# How does critical thickness respond to composition?

Take a model In$_x$Ga$_{1-x}$As layer, uncapped, on InP(001), with $x$ = 0.6. The assumed lattice parameters are $a_s$ = 5.87 Å for the substrate and $a_l(x)=a_0+kx$ for the layer, with $a_0$ = 5.65 Å and $k$ = 0.41 Å. Both solids are elastically isotropic with the same shear modulus $G$ and an assumed Poisson ratio $\nu$ = 0.33, independent of $x$.

**Question.** How does the critical thickness $h_c$ change if $x$ becomes (a) 0.65 or (b) 0.5, or (c) if $G$ doubles in both solids at the original $x$?

## Build the balance

Let $f=|a_l-a_s|/a_l$. The coherent layer carries biaxial stress of magnitude $2G(1+\nu)f/(1-\nu)$. When a threading arm advances by unit length, this stress does work over height $h$ and in-plane displacement $b\cos\lambda$:

$$F=\frac{2G(1+\nu)}{1-\nu}\,f\,b\,h\cos\lambda .$$

Here $b$ is the length of the Burgers vector and $\lambda$ its angle to the in-plane normal to the interface line. The sign of the Burgers vector is chosen so that the dislocation relieves the misfit.

The advance also creates unit length of interface dislocation. Adding its screw and edge energies between radii $b$ and $h$, and taking the core and remaining terms as the constant 1 in the bracket, gives the line tension

$$T=\frac{Gb^2(1-\nu\cos^2\theta)}{4\pi(1-\nu)}\left[\ln\frac hb+1\right],$$

where $\theta$ is the angle between Burgers vector and line. Setting $F=T$ gives

$$h_c=\frac{b(1-\nu\cos^2\theta)}{8\pi(1+\nu)f\cos\lambda}\left[\ln\frac{h_c}{b}+1\right].$$

For line $[1\bar10]$ and Burgers vector $\tfrac{a_s}{2}[101]$, $\cos\theta=\cos\lambda=\tfrac12$ and $b=a_s/\sqrt2$. Take the root with $h_c>b$; above it, $F>T$.

## Stop and predict the signs

*Which way does $h_c$ move in each case?*

- **(a)** The layer's lattice parameter moves further from the substrate's. Misfit rises, so $h_c$ falls.
- **(b)** The layer passes through lattice match into tension. The sign of the misfit reverses, but its magnitude is smaller than at the start, so $h_c$ rises.
- **(c)** $G$ multiplies both $F$ and $T$. It cancels, so $h_c$ stays put.

## Stop and predict the sizes

*If $f$ doubled, would $h_c$ halve, or fall further?*

Differentiate the logarithm of the result at fixed $b$, $\nu$ and angles:

$$\frac{d\ln h_c}{d\ln f}=-p,\qquad p=1+\frac{1}{\ln(h_c/b)} .$$

Since $p>1$, it falls further. At the starting point $p$ = 1.24, which suggests multiplying $h_c$ by $r^{-p}$ when $f$ is multiplied by $r$. This estimate is high in both directions: $p$ grows as $h_c$ falls and shrinks as $h_c$ rises.

| Change | $r$ | Predicted factor $r^{-p}$ |
|---|---:|---:|
| (a) | 1.78 | 0.488 |
| (b) | 0.581 | 1.96 |
| (c) | 1 | 1 |

## Check by calculation

Solving the implicit equation afresh gives:

| Case | Signed misfit $(a_l-a_s)/a_l$ (%) | $h_c$ (nm) | Factor |
|---|---:|---:|---:|
| Start | 0.441 | 26.7 | 1 |
| (a) | 0.786 | 12.9 | 0.482 |
| (b) | −0.256 | 51.8 | 1.94 |
| (c) | 0.441 | 26.7 | 1 |

The signs agree with the predictions, and the factors in (a) and (b) lie below $r^{-p}$, as reasoned. These thicknesses belong to the model with its assumed parameters.

The misfit ratio $r$ is varied in the plot, with $b$, $\nu$ = 0.33 and the angles held fixed, and the factor in $h_c$ from the implicit equation is set against the estimate $r^{-p}$ with $p$ = 1.24 from the starting point. The two curves touch at $r=1$, and the estimate lies above the full result on both sides, with a gap that widens away from the start. Cases (a) and (b) lie where the gap is still small.

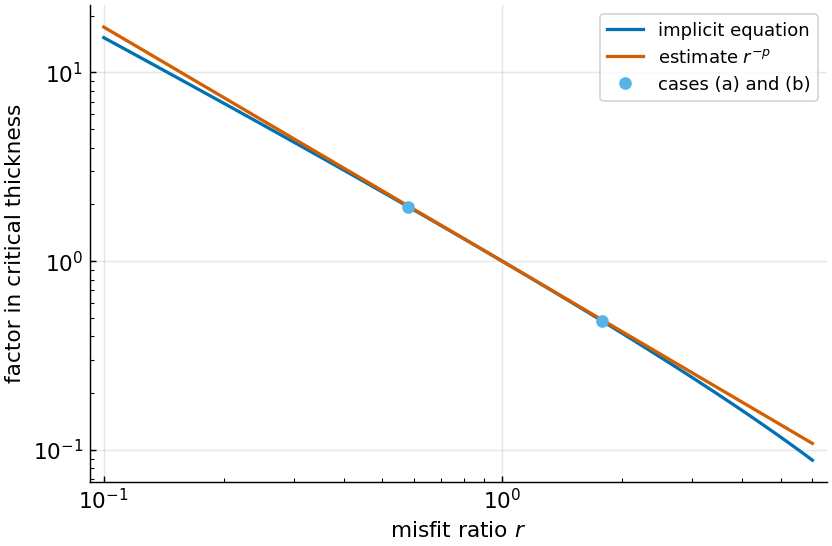

